**Steady withdrawal limit of a liquefied-gas cylinder: tungsten hexafluoride for a low-pressure CVD tool**

**Problem**

A cylinder holds liquid tungsten hexafluoride, WF₆, under its own vapour. Vapour is drawn from the head space and passes through a mass-flow controller into a low-pressure CVD chamber. The controller holds the molar flow ṅ at its set value as long as the pressure at the cylinder outlet is at least P_min. Evaporation cools the liquid, and heat from the room replaces the latent heat. The contents must stay liquid, so their temperature may not fall below the triple temperature T_t.

Given conditions:

- room temperature T_a = 294 K and room pressure P_0 = 101.325 kPa;
- minimum delivery pressure P_min = 80 kPa in parts (a) to (d), and 40 kPa in part (e);
- atomic masses 183.84 amu for W and 18.998 amu for F.

The fluid is a model of WF₆ with these assumed parameters:

- molar latent heat of evaporation L = 26 kJ/mol, independent of temperature;
- saturation pressure P_a = P_sat(T_a) = 115 kPa;
- triple temperature T_t = 275 K.

The cylinder is a model as well, with an assumed heat conductance UA = 1.5 W/K between room and contents and an assumed total heat capacity C = 20 kJ/K of wall and contents. Both are held constant.

Flows are also quoted in sccm, meaning cm³ per minute of ideal gas referred to 273.15 K and 101.325 kPa. With this convention 1 sccm = 7.44 × 10⁻⁷ mol/s.

(a) Derive the greatest steady molar flow and evaluate it.

(b) Find the temperature and pressure in the cylinder during steady withdrawal of 500 sccm. At what steady flow does the cylinder pressure equal the room pressure, and what does this mean for a leak?

(c) The tool calls for 1000 sccm. What conductance would sustain this flow? For how long can the given cylinder deliver it, starting from room temperature?

(d) The cylinder has been running steadily at the limit found in (a) when its valve is shut. After what time does its pressure return to the room pressure?

(e) A different controller accepts P_min = 40 kPa. What is the greatest steady flow now?

**Premises**

Liquid, vapour and wall share one temperature T. The vapour is an ideal gas in equilibrium with the liquid, and its molar volume v_g is so much greater than that of the liquid, v_l, that v_l/v_g is set to zero in the final formulas. The pressure drop between the liquid surface and the outlet is neglected, as are the kinetic and potential energies of the gas. Liquid remains in the cylinder throughout. "Steady" means constant T, P and ṅ while the amount of liquid decreases.

**Solution**

**(a) The greatest steady flow**

*Heat balance.* Let N_l and N_g be the amounts of liquid and vapour in the cylinder, and let r = −dN_l/dt be the rate of evaporation. The cylinder volume N_l v_l + N_g v_g is fixed. At constant T and P this requires

dN_g/dt = r v_l/v_g.

Some of the new vapour therefore fills the space that the liquid has vacated. The rest leaves:

ṅ = r − dN_g/dt = r (1 − v_l/v_g).

Write h and u = h − Pv for the molar enthalpy and internal energy of each phase. The wall stores no heat at constant T. The energy balance of the contents, with heat input Q̇ and outflowing vapour, is

Q̇ = u_l dN_l/dt + u_g dN_g/dt + ṅ h_g
 = −r (h_l − P v_l) + r (v_l/v_g)(h_g − P v_g) + r (1 − v_l/v_g) h_g.

The two terms in P cancel, and so do the two terms in (v_l/v_g) h_g. What remains is

Q̇ = r (h_g − h_l) = r L.

Hence ṅ = (Q̇/L)(1 − v_l/v_g), which becomes ṅ = Q̇/L under the stated premise. The room supplies Q̇ = UA (T_a − T), so that

ṅ = (UA/L)(T_a − T).  (1)

A larger steady flow thus requires a colder liquid.

*Saturation pressure.* The Clapeyron equation is dP_sat/dT = L/[T (v_g − v_l)]. With v_l neglected and v_g = RT/P_sat it becomes

d(ln P_sat)/dT = L/(R T²).

For constant L, integration from T to T_a gives

ln[P_a/P_sat(T)] = (L/R)(1/T − 1/T_a).  (2)

*The limit.* The outlet pressure equals P_sat(T), which increases with T. The delivery condition P_sat(T) ≥ P_min therefore means T ≥ T_min, where equation (2) yields

1/T_min = 1/T_a + (R/L) ln(P_a/P_min).  (3)

The contents must also satisfy T ≥ T_t. Since the flow in equation (1) decreases as T rises, it is greatest at the lowest temperature that meets both conditions:

ṅ_max = (UA/L)[T_a − max(T_min, T_t)].  (4)

This holds for P_min < P_a and T_t < T_a.

*Numbers.* With R = 8.314 J/(mol K),

ln(P_a/P_min) = ln(115 kPa / 80 kPa) = 0.3629,

(R/L) ln(P_a/P_min) = 1.161 × 10⁻⁴ K⁻¹,

1/T_min = 0.0034014 K⁻¹ + 1.161 × 10⁻⁴ K⁻¹ = 0.0035174 K⁻¹,

T_min = 284.30 K.

This lies above T_t = 275 K, so the delivery pressure sets the limit. The permitted cooling is T_a − T_min = 9.70 K, and the room then supplies

Q̇ = (1.5 W/K)(9.70 K) = 14.6 W.

Dividing by the latent heat gives

ṅ_max = (14.6 J/s)/(26 kJ/mol) = 5.60 × 10⁻⁴ mol/s = 753 sccm.

The molar mass of WF₆ follows from the atomic masses as M = 297.83 g/mol. The limit therefore corresponds to a mass flow of 0.167 g/s.

*Dependence on the parameters.* Define the pure number ε = (R T_a/L) ln(P_a/P_min). Equation (3) then reads T_min = T_a/(1 + ε), and where the pressure sets the limit,

ṅ_max = (UA T_a/L) ε/(1 + ε) = (UA R T_a²/L²) ln(P_a/P_min)/(1 + ε).

The latent heat enters twice. It fixes the heat needed per mole, and it fixes how steeply the pressure falls on cooling. Here ε = 0.0341, so leaving out the denominator 1 + ε would overstate the flow by 3.4 percent.

**(b) Steady withdrawal of 500 sccm, and the direction of a leak**

The flow in molar units is ṅ = 3.72 × 10⁻⁴ mol/s, which is below the limit. Equation (1), solved for the cooling, gives

T_a − T = ṅL/UA = (3.72 × 10⁻⁴ mol/s)(26 kJ/mol)/(1.5 W/K) = 6.44 K,

and so T = 287.56 K. Equation (2) then gives the pressure:

P = P_a exp[−(L/R)(1/T − 1/T_a)] = (115 kPa) exp(−0.238) = 90.6 kPa.

This exceeds P_min = 80 kPa, as delivery requires.

For the cylinder pressure to equal the room pressure P_0, the liquid must have the temperature T_0 given by

1/T_0 = 1/T_a + (R/L) ln(P_a/P_0),

which is T_0 = 290.54 K. The cooling is T_a − T_0 = 3.46 K, and equation (1) gives the corresponding flow

ṅ_0 = (1.5 W/K)(3.46 K)/(26 kJ/mol) = 2.00 × 10⁻⁴ mol/s = 268 sccm.

Pressure-driven flow through a leak runs from the higher to the lower total pressure. At steady flows below ṅ_0 the cylinder is above room pressure, and a leak in its head space drives WF₆ outward. At steady flows above ṅ_0 the cylinder is below room pressure, and the same leak draws room air inward. The withdrawal of 500 sccm belongs to the second case. The cylinder at rest, with P = P_a, belongs to the first.

**(c) A demand of 1000 sccm**

The demand is ṅ = 7.44 × 10⁻⁴ mol/s, which exceeds the limit found in (a). To sustain it at P_min = 80 kPa, the conductance must satisfy equation (1) with T = T_min:

UA_req = ṅL/(T_a − T_min) = (7.44 × 10⁻⁴ mol/s)(26 kJ/mol)/(9.70 K) = 1.99 W/K.

With the given conductance of 1.5 W/K, the flow can be held for a finite time, during which the heat stored in wall and contents supplies the deficit.

*Cooling equation.* Neglect the vapour stock and the liquid volume. The energy of the liquid is then N_l h_l(T), with dN_l/dt = −ṅ. Let C_w be the heat capacity of the wall and c_l = dh_l/dT that of the liquid per mole. The energy balance reads

C_w dT/dt + N_l c_l dT/dt − ṅ h_l = UA (T_a − T) − ṅ h_g.

With C = C_w + N_l c_l, held constant as stated, and θ = T_a − T, this becomes

C dθ/dt = ṅL − UA θ.  (5)

For constant ṅ and θ = 0 at t = 0 the solution is

θ(t) = θ_s [1 − exp(−t/τ)], with θ_s = ṅL/UA and τ = C/UA.  (6)

For a flow within the limit (4), θ rises towards its steady value θ_s without exceeding it, so the pressure and temperature conditions are met throughout the approach. For the present demand,

θ_s = (7.44 × 10⁻⁴ mol/s)(26 kJ/mol)/(1.5 W/K) = 12.9 K,

which is larger than the permitted cooling θ_m = T_a − T_min = 9.70 K. The pressure reaches P_min when θ(t) = θ_m. Solving equation (6) for the time gives

t_run = τ ln[θ_s/(θ_s − θ_m)].

The time constant is τ = (20 kJ/K)/(1.5 W/K) = 1.33 × 10⁴ s, and the logarithm is 1.40. Therefore

t_run = 1.86 × 10⁴ s = 5.17 hours.

The amount delivered in this time is ṅ t_run = 13.8 mol, or 4.12 kg. The cylinder must hold more than this at the start for the premise of remaining liquid to be met.

**(d) Pressure recovery after shut-off**

With the valve shut, ṅ = 0 and equation (5) reduces to C dθ/dt = −UA θ. The initial value is the cooling at the limit, θ_m, so that

θ(t) = θ_m exp(−t/τ).

The cylinder returns to room pressure when θ has decayed to the value T_a − T_0 found in (b). This takes

t_rec = τ ln[θ_m/(T_a − T_0)] = (1.33 × 10⁴ s) ln(9.70 K / 3.46 K) = 1.38 × 10⁴ s,

or 3.82 hours. Until then a leak in the cylinder draws air inward. After that it drives WF₆ outward, with the cylinder pressure rising towards P_a = 115 kPa. A pressure reading taken soon after shut-off therefore understates the pressure that the closed cylinder will reach at room temperature.

**(e) A lower delivery pressure**

Equation (3) with P_min = 40 kPa gives

1/T_min = 0.0034014 K⁻¹ + 3.377 × 10⁻⁴ K⁻¹ = 0.0037391 K⁻¹,

or T_min = 267.45 K. This is below the triple temperature of the model fluid, so the requirement that the contents stay liquid now sets the limit. Equation (4) gives

ṅ_max = (UA/L)(T_a − T_t) = (1.5 W/K)(19 K)/(26 kJ/mol) = 0.00110 mol/s = 1470 sccm.

Inserting T_min in place of T_t would have given 2060 sccm, which is 1.40 times the admissible flow.

The saturation pressure at the triple temperature marks the change from one limit to the other. From equation (2),

P_t = P_a exp[−(L/R)(1/T_t − 1/T_a)] = 55.2 kPa.

For P_min above P_t the delivery pressure limits the flow. For P_min below P_t, lowering it further does not increase the greatest steady flow.

The two curves separate at P_t: towards lower P_min, the greatest steady flow stays at 1470 sccm, while the flow calculated from the delivery pressure alone keeps rising. Both are plotted against P_min for the model fluid and cylinder, with T_a = 294 K, P_a = 115 kPa, L = 26 kJ/mol, T_t = 275 K and UA = 1.5 W/K held fixed. Above P_t the curves coincide and fall to zero as P_min approaches P_a.

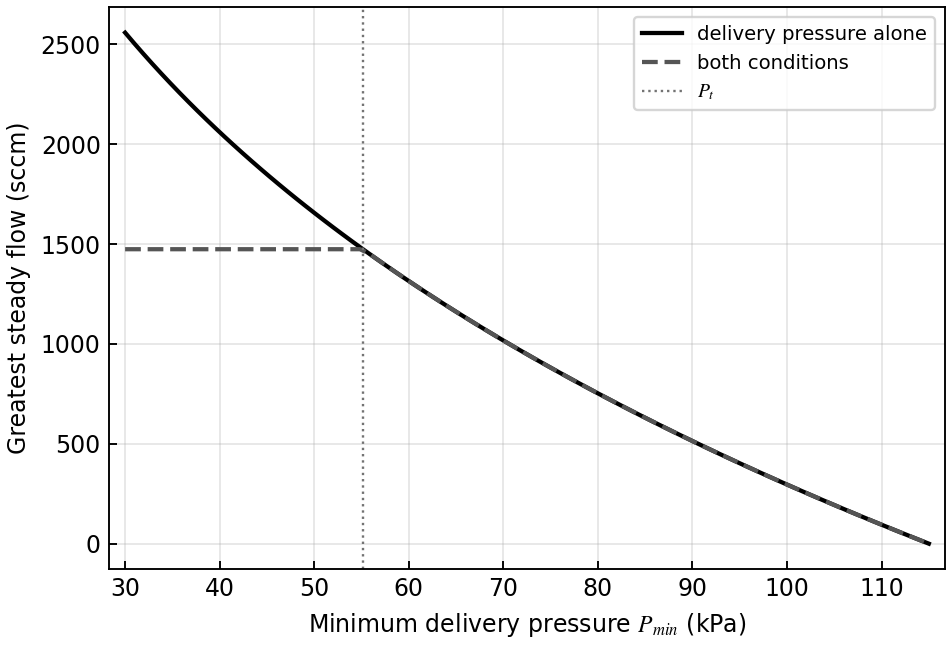

The demand of 1000 sccm from part (c) is now within the limit. Its steady cooling of 12.9 K leaves the liquid at 281.11 K, above T_t, with an outlet pressure of 70.6 kPa, above the new P_min. The given cylinder can thus sustain this flow without a larger conductance.

**Results for the model cylinder**

| Quantity | Value |
|---|---|
| Greatest steady flow at P_min = 80 kPa | 753 sccm |
| Pressure during steady withdrawal of 500 sccm | 90.6 kPa |
| Steady flow at which P equals room pressure | 268 sccm |
| Conductance needed for 1000 sccm at P_min = 80 kPa | 1.99 W/K |
| Run time at 1000 sccm with the given UA | 5.17 hours |
| Return to room pressure after shut-off | 3.82 hours |
| Greatest steady flow at P_min = 40 kPa | 1470 sccm |